Hi Nilufar,

For a decay length of λ = 2.5 cm, use a self-bias of about 22 V. You can get it from the plot below without rerunning the model.

The plot is for a sawtooth with extrema of ±300 V (13.56 MHz, four harmonics) across two equal electrodes 5 cm apart. Assume a bias η, and the model returns the bias that the resulting ionization would sustain. The answer has to lie on the dotted line.

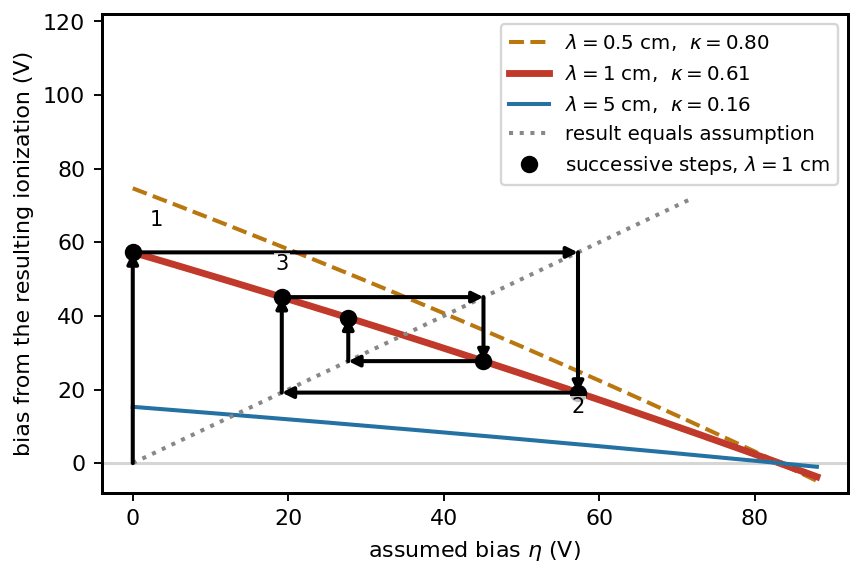

All three lines reach zero at the same η. There the powered sheath is so much denser, and its edge so much slower, that both sides ionize equally, and no contrast is left to pass on. Elsewhere, λ only scales the height, through the fraction of the ionization contrast that survives diffusion to the walls:

$$\kappa = 1-2\left[\frac{\lambda}{L}-\frac{1}{e^{L/\lambda}-1}\right],\qquad L=5\ \text{cm}.$$

Your case has κ = 0.31. Scale the height of point 1 on the red line: 57 V × 0.31/0.61 ≈ 29 V. Mark that height at η = 0, on the upward arrow below point 1. Put a ruler from the mark to the shared zero, and read where it cuts the dotted line. As a formula, with $b$ the starting height and $\eta_0$ the shared zero,

$$\eta \approx \frac{b}{1+b/\eta_0}.$$

With your reading of $\eta_0$ this should land between 21 and 22 V. The full solution is 22.1 V, slightly higher because the real curves bow a little above the ruler.

Now compare that with where the black arrows are closing in on the red line. κ has halved, but the bias has fallen by clearly less: a smaller bias also slows the powered edge less, which wins back part of the loss.

One condition: electron temperature and mean density are held fixed here. If you change λ through the pressure, both will shift and the lines need recomputing, so treat 22 V as a model value, not a prediction for your reactor.

Best,
Tomasz